Light scattering by a fluid in equilibrium: the Einstein–Smoluchowski turbidity and the Landau–Placzek ratio

1. Premises and conventions

A plane light wave crosses a one-component fluid in equilibrium at temperature T, pressure p and mass density ρ. We derive the fraction of the light that is scattered per unit length, and then its distribution in frequency. At each "Predict", write down an answer before reading on.

SI units are used. The incident wave is linearly polarised, with field E₀ exp(ik_i·r − iω₀t). Its vacuum wavelength is λ, and k₀ = 2π/λ. The mean relative permittivity of the fluid is ε and the refractive index is n = √ε. The prefix δ marks a deviation from the mean, and ⟨…⟩ is an equilibrium average. Per unit mass, the fluid has volume w = 1/ρ, entropy s, internal energy U and heat capacities c_p and c_V. The compressibilities, the expansion coefficient and the heat capacity ratio are

κ_T = (1/ρ)(∂ρ/∂p)_T,   κ_S = (1/ρ)(∂ρ/∂p)_s,
α = −(1/ρ)(∂ρ/∂T)_p,   γ = c_p/c_V.

Four premises set the range of validity.

P1. The fluid is nonmagnetic and nonabsorbing, and its local permittivity is a scalar function of the local density alone. To first order, δε = g δρ/ρ with g = ρ dε/dρ.

P2. The scattering is weak, so each volume element is driven by the incident wave (first Born approximation). The illuminated volume V is large on the scale of λ, and the detector lies in the far field, in the same mean medium. The fluid moves so slowly that the field can be calculated for the pattern δε frozen at each instant.

P3. The fluctuations are small and classical. The fluid can be divided into statistically independent cells, each containing many molecules yet small compared with the wavelength.

P4. On average a spontaneous fluctuation decays according to linearised hydrodynamics (Onsager's regression hypothesis), with transport coefficients independent of frequency. The damping during one sound period is weak, in the sense of the inequalities in section 6.

2. The scattered field

Predict: the pattern δε(r) is irregular on many length scales. Which part of it does a detector at a fixed angle see?

The mean permittivity is already included in the propagation of the wave, so the source of scattered light is the excess polarisation ε₀ δε times the incident field. A volume element d³r at r carries the excess dipole moment

μ = ε₀ δε(r,t) E₀ exp(ik_i·r − iω₀t) d³r.

In a medium of permittivity ε, an oscillating dipole produces at a large distance R′ the transverse field

(nk₀)² μ sin χ exp(ink₀R′)/(4πε₀εR′),

where χ is the angle between the dipole and the direction of observation. The factor n² in the numerator cancels the ε in the denominator.

Let R be the distance from the origin to the detector and k_s the wave vector pointing towards it, of length nk₀ by P2. In the far field we put nk₀R′ = nk₀R − k_s·r in the phase and R′ = R in the denominator. Adding all the dipoles gives

E_s = [k₀² E₀ sin χ/(4πR)] exp(ink₀R − iω₀t) δε_q(t),   (1)

where δε_q(t) = ∫ δε(r,t) exp(−iq·r) d³r, taken over V, and q = k_s − k_i. The subscript q denotes the same transform for other quantities. If θ is the angle between k_i and k_s, then q² = 2(nk₀)²(1 − cos θ), or

q = 2nk₀ sin(θ/2).   (2)

The detector therefore sees a single Fourier component of the pattern, selected by the scattering angle.

Both waves travel in the same medium, so their intensities are in the ratio of their squared fields. Define dτ/dΩ as the power scattered per unit solid angle, per unit volume and per unit incident intensity. Since k₀⁴/(16π²) = π²/λ⁴, equation (1) gives

dτ/dΩ = R²⟨|E_s|²⟩/(VE₀²) = (π²/λ⁴) sin²χ ⟨|δε_q|²⟩/V.   (3)

3. The size of the density fluctuations

Predict: a cell exchanges both heat and volume with the surrounding fluid. Will its density variance contain κ_T or κ_S?

Take a cell of fixed mass M and mean volume V₁ = M/ρ. By Einstein's fluctuation formula, the probability of a deviation is proportional to exp(−W/(k_BT)), where

W = M(δU − T δs + p δw)

is the minimum work needed to create it in surroundings at T and p. Expand U(s,w) to second order. Because dU = T ds − p dw, the first-order terms cancel in W. The second-order terms are half of δs times the change in ∂U/∂s = T, plus half of δw times the change in ∂U/∂w = −p. Hence

W = (M/2)(δT δs − δp δw).   (4)

Choose δT and δw as the independent variables. With the Maxwell relation (∂s/∂w)_T = (∂p/∂T)_w = α/κ_T,

δs = (c_V/T) δT + (α/κ_T) δw,
δp = (α/κ_T) δT − (ρ/κ_T) δw.   (5)

At constant pressure δw = (α/ρ) δT and δs = (c_p/T) δT, so the first line also yields

c_p − c_V = Tα²/(ρκ_T).   (6)

When (5) is inserted in (4), the cross terms cancel:

W = (M/2)[(c_V/T) δT² + (ρ/κ_T) δw²].

A Gaussian weight exp(−AX²/(2k_BT)) gives a variable X the variance k_BT/A. Thus ⟨δw²⟩ = k_BTκ_T/(Mρ), and with δρ/ρ = −ρ δw,

⟨δρ²⟩/ρ² = k_BTκ_T/V₁.   (7)

The isothermal compressibility appears because, in these variables, the density fluctuates independently of the temperature.

Predict: the cell volume V₁ was our choice. How does it drop out of the scattered intensity?

By P3 the phase q·r is taken as constant across a cell, so δρ_q = V₁ Σ δρ_j exp(−iq·r_j), summed over the cells j. In ⟨|δρ_q|²⟩ the products from different cells average to zero. There remain V/V₁ equal terms, each V₁²⟨δρ²⟩, and V₁ cancels:

⟨|δρ_q|²⟩ = Vρ² k_BTκ_T.   (8)

4. The turbidity

Predict: equation (8) does not depend on q. What numerical factor will the sum over all directions supply?

By P1, ⟨|δε_q|²⟩ = (g/ρ)²⟨|δρ_q|²⟩, so (3) becomes

dτ/dΩ = (π²/λ⁴) k_BTκ_T g² sin²χ.

With the polar axis along the incident polarisation, the angular integral is 2π times the integral of sin³χ from 0 to π, which is 8π/3. The result is the Einstein–Smoluchowski turbidity

τ = [8π³/(3λ⁴)] k_BTκ_T (ρ dε/dρ)².   (9)

It is independent of the direction of polarisation, so it holds for unpolarised light too. A layer of thickness dℓ removes the fraction τ dℓ of the beam, and the intensity after a path ℓ is reduced by the factor exp(−τℓ).

For a check, take an ideal gas of N molecules per unit volume, each acquiring a dipole moment 4πε₀β times the field, where β is the polarisability volume. Then k_BTκ_T = 1/N and, to first order in the density, g = ε − 1 = 4πNβ. Equation (9) gives τ = N(8π/3)k₀⁴β², which is N times Rayleigh's cross section for one molecule.

Predict: suppose that density gradients cost work, so that neighbouring cells are coupled. Does the turbidity rise or fall?

Add to the work per unit volume a term (K/2)|∇δρ|² with K > 0. The density part of the work per unit volume becomes

[δρ² + ξ²|∇δρ|²]/(2ρ²κ_T),   with ξ² = Kρ²κ_T.

The length ξ is the correlation length. The work for a Fourier component is multiplied by 1 + q²ξ², so its variance (8) is divided by that factor. Since q ≤ 2nk₀, the turbidity falls below (9) by a fraction smaller than (2nk₀ξ)². With this coupling, the independence required in P3 is the condition 2nk₀ξ ≪ 1.

5. The entropy part and the pressure part

Predict: if δs and δp are taken as the independent variables, are they correlated?

The Maxwell relation (∂T/∂p)_s = (∂w/∂s)_p = Tα/(ρc_p) gives

δT = (T/c_p) δs + [Tα/(ρc_p)] δp,
δw = [Tα/(ρc_p)] δs − (κ_S/ρ) δp.   (10)

The cross terms in (4) cancel again:

W = (M/2)[(T/c_p) δs² + (κ_S/ρ) δp²].

Entropy and pressure are therefore uncorrelated, with

⟨δs²⟩ = k_B c_p/M,   ⟨δp²⟩ = k_BT/(V₁κ_S).

The second line of (10), multiplied by −ρ, splits the relative density change into a pressure part x and an entropy part y:

δρ/ρ = x + y,   x = κ_S δp,   y = −(Tα/c_p) δs.

Their variances are

⟨x²⟩ = k_BTκ_S/V₁,   ⟨y²⟩ = (k_BT/V₁) Tα²/(ρc_p).

These must add up to (7). Using that fact and then (6), we find

κ_T − κ_S = Tα²/(ρc_p) = κ_T(1 − 1/γ),   so κ_S = κ_T/γ.   (11)

The pressure part thus carries the fraction 1/γ of the variance, and the entropy part the fraction 1 − 1/γ. The sum over cells that led to (8) applies to each part separately, so the same fractions hold for every Fourier component and for the turbidity. Equation (11) also turns the first line of (10) into

α δT = (γ − 1)x − y.   (12)

6. How the two parts move

Predict: switch off viscosity and heat conduction. Which of x and y oscillates, and which stays where it is?

Let u be the flow velocity, η and ζ the shear and bulk viscosities, and Λ the thermal conductivity. The linearised equations for mass, momentum and heat are

∂δρ/∂t = −ρ ∇·u,
ρ ∂u/∂t = −∇δp + η∇²u + (ζ + η/3)∇(∇·u),
ρT ∂δs/∂t = Λ∇²δT.

Take the divergence of the second equation and write ψ = ∇·u. For a Fourier component, ∇² becomes −q². Express δp and δs through x and y, eliminate δT with (12), and drop the subscript q:

d(x + y)/dt = −ψ,
dψ/dt = ω_B² x − bψ,
dy/dt = a[(γ − 1)x − y].   (13)

The three rates are

ω_B = vq,   a = Λq²/(ρc_p),   b = η_L q²/ρ,

where v = 1/√(ρκ_S) and η_L = ζ + 4η/3. For a = b = 0 the entropy part y is constant, while d²x/dt² = −ω_B² x. The pressure part is a sound wave travelling at the adiabatic sound speed v.

By (1) and P1, the time dependence of the scattered light is governed by the normalised correlation function

F(t) = ⟨δρ_q(t) δρ_q(0)*⟩/⟨|δρ_q|²⟩.

By P4, the correlations of x, y and ψ with δρ_q(0)* obey (13) for t > 0. We normalise them so that F = x + y, and section 5 supplies the starting values x = 1/γ and y = 1 − 1/γ. The starting value of ψ is zero, because the velocity enters W through a separate kinetic term Mu²/2 and is uncorrelated with the density.

Let Φ(z) be the integral of F(t) exp(−zt) from t = 0 to ∞, and let X, Y and Ψ be the corresponding Laplace transforms of x, y and ψ. Equations (13) become

zΦ − 1 = −Ψ,
(z + b)Ψ = ω_B² X,
(z + a)Y − (1 − 1/γ) = a(γ − 1)X.

The first two give X = (z + b)(1 − zΦ)/ω_B². With Y = Φ − X, the third reads (z + a)Φ − (1 − 1/γ) = (z + γa)X. Eliminating X leaves

Φ(z) = [(z + γa)(z + b) + (1 − 1/γ)ω_B²]/Q(z),   (14)

Q(z) = z(z + γa)(z + b) + ω_B²(z + a).

Predict: Q is a cubic. Where do its three roots lie when the damping is weak?

Weak damping means γa ≪ ω_B and b ≪ ω_B. We keep the roots to first order in these small ratios and the residues to zeroth order. Without damping, (14) separates into

Φ(z) = (1 − 1/γ)/z + [1/(2γ)][1/(z − iω_B) + 1/(z + iω_B)].

The roots are z₀ = 0 and z₀ = ±iω_B, with residues 1 − 1/γ and 1/(2γ). To first order, damping adds (γa + b)z² + aω_B² to the undamped cubic z³ + ω_B²z. Each root therefore moves by

δz = −[(γa + b)z₀² + aω_B²]/(3z₀² + ω_B²).

For z₀ = 0 the shift is −a. For z₀ = ±iω_B it is −Γ, where

Γ = [b + (γ − 1)a]/2.

Each pole contributes its residue times exp(zt) to F(t). The function F is real, and stationarity gives F(−t) = F(t)*, so it is even in t:

F(t) = (1 − 1/γ) exp(−a|t|) + (1/γ) exp(−Γ|t|) cos ω_B t.   (15)

7. The spectrum and the Landau–Placzek ratio

Predict: how many spectral lines does (15) describe? Do their areas depend on the viscosity or the thermal conductivity?

Let ω be the angular frequency of the scattered light minus ω₀. By the Wiener–Khinchin theorem, the spectrum normalised to unit area is

S(ω) = [1/(2π)] ∫ F(t) exp(iωt) dt,

integrated over all t. This operation turns exp(−Γ|t|) into the Lorentzian

L(ω; Γ) = (Γ/π)/(ω² + Γ²),

which has unit area and half width Γ at half maximum. Writing the cosine in (15) as two exponentials gives

S(ω) = (1 − 1/γ) L(ω; a) + [1/(2γ)][L(ω − ω_B; Γ) + L(ω + ω_B; Γ)].   (16)

There are three lines, well separated because a and Γ are both much smaller than ω_B. The central, or Rayleigh, line comes from the entropy part, which decays by heat conduction. The Brillouin doublet comes from the sound waves and lies, by (2), at

ω = ±ω_B = ±2nk₀v sin(θ/2).   (17)

Let I_R be the integrated intensity of the central line and I_B that of one Brillouin line. Their weights in (16) are 1 − 1/γ and 1/(2γ), which gives the Landau–Placzek ratio

I_R/(2I_B) = γ − 1 = c_p/c_V − 1.   (18)

Under P1 to P4 the transport coefficients set the widths and drop out of the areas. The doublet accounts for the part τ/γ of the turbidity, which by (11) is (9) with κ_S in place of κ_T.

8. Numerical illustration: a model of CO₂ approaching its critical point

We represent CO₂ by a van der Waals fluid of molecular mass m = 44 amu. The following parameters are assumed round values, and all results below belong to this model:

Critical temperature: T_c = 300 K
Critical pressure: p_c = 7 MPa
Heat capacity: c_V = f k_B/m with constant f = 3.5
Polarisability volume: β = 3 Å³
Thermal conductivity: Λ = 0.05 W/(m K), constant
Longitudinal viscosity: η_L = 0.0001 Pa s, constant

With φ = ρ/ρ_c, the equation of state is

p/p_c = 8(T/T_c)φ/(3 − φ) − 3φ².

Agreement with the ideal gas law at low density fixes ρ_c = 8mp_c/(3k_BT_c) = 329 kg/m³. We hold the density at ρ_c and lower the temperature towards T_c, writing Δ = (T − T_c)/T_c > 0.

For the permittivity we adopt the Clausius–Mossotti relation (ε − 1)/(ε + 2) = 4πβρ/(3m). Its logarithmic derivative gives g = (ε − 1)(ε + 2)/3. At ρ_c this yields n = 1.086 and g = 0.191. The light has λ = 633 nm and is observed at θ = π/2, with the polarisation normal to the scattering plane, so q = 1.52 × 10⁷ m⁻¹.

Predict: as Δ decreases, which of the turbidity, the Landau–Placzek ratio and the Brillouin shift grow like 1/Δ?

At φ = 1 the equation of state gives (∂p/∂ρ)_T = 6p_cΔ/ρ_c and (∂p/∂T)_ρ = 4p_c/T_c. The first derivative fixes κ_T and the second equals α/κ_T. Equation (6) then gives c_p − c_V = (k_B/m)(1 + Δ)/Δ, and with v² = γ/(ρκ_T) we obtain

κ_T = 1/(6p_cΔ),
γ − 1 = (1 + Δ)/(fΔ),
v² = [9k_BT_c/(4m)][Δ + (1 + Δ)/f].

Both τ, which is proportional to Tκ_T, and the ratio (18) vary as (1 + Δ)/Δ. The sound speed tends to a finite value, and so does the Brillouin shift. The central line narrows, since a = Λq²/(ρc_Vγ) varies as 1/γ. At three temperatures the values are:

T − T_c (K):  30 | 3 | 0.3
Turbidity τ (m⁻¹):  0.0204 | 0.187 | 1.85
Doublet part τ/γ (m⁻¹):  0.00491 | 0.00626 | 0.00646
Ratio I_R/(2I_B):  3.14 | 28.9 | 286
Sound speed v (m/s):  230 | 195 | 191
Brillouin shift ω_B/(2π) (MHz):  558 | 474 | 464
Brillouin half width Γ/(2π) (MHz):  8.84 | 9.73 | 9.85
Central half width a/(2π) (MHz):  2.05 | 0.285 | 0.0296

Predict: which column puts the premises to the hardest test?

It is the last, where τ and κ_T are largest and ω_B is smallest, while γa and b are the same in all three.

For P2, a path of ℓ = 1 cm loses the fraction 1 − exp(−τℓ) = 1.8 % of the beam there.

For P3, a constant gradient coefficient K gives ξ = ξ₀/√Δ. With an assumed ξ₀ = 0.2 nm, the last column has ξ = 6.3 nm, so the gradient term lowers the turbidity by a fraction smaller than (2nk₀ξ)² = 1.9 %. The product 2nk₀ξ reaches 1 at T − T_c = 0.0056 K, and P3 requires a distance from T_c much larger than this.

For P4, the last column has γa/ω_B = 0.018 and b/ω_B = 0.024. Solving the cubic Q(z) = 0 numerically and dividing the residue of (14) at the real root by the sum of the other two residues gives 286.3, against 286.0 from (18).

From the first column to the last, the turbidity of the model grows by a factor of 91, while its doublet part grows by a factor of 1.31. At 0.3 K above the critical temperature, the central line carries 99.7 % of the scattered light.

The turbidity τ and its two parts are plotted against T − T_c on logarithmic axes, for ρ = ρ_c and λ = 633 nm. The parts are equal where γ = 2, at T − T_c = T_c/(f − 1) = 120 K, and their quotient at any temperature is the Landau–Placzek ratio (18). Closer to T_c the doublet levels off, while the central line grows like 1/Δ and accounts for almost all of the turbidity.

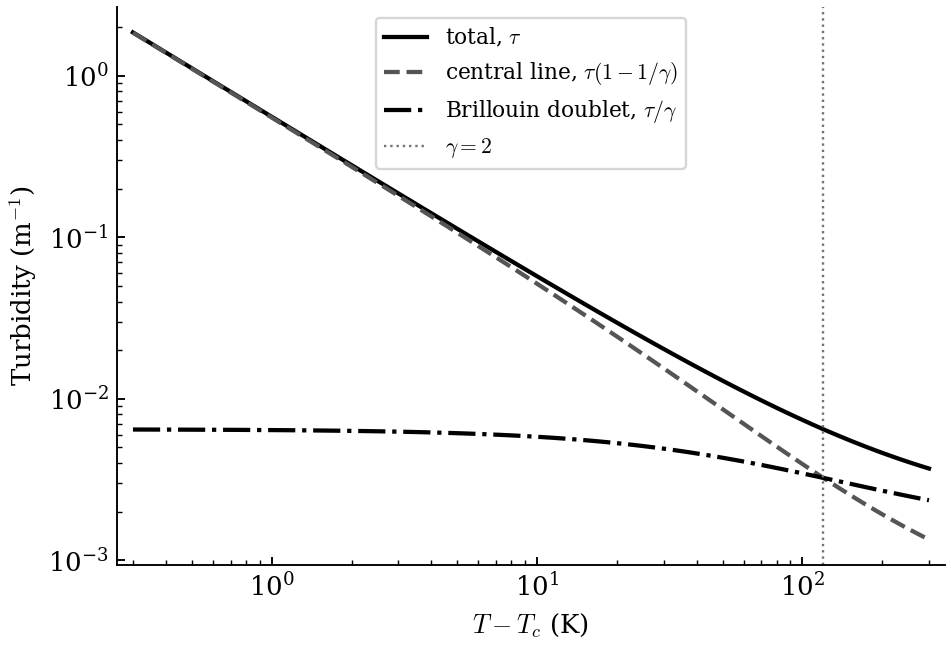

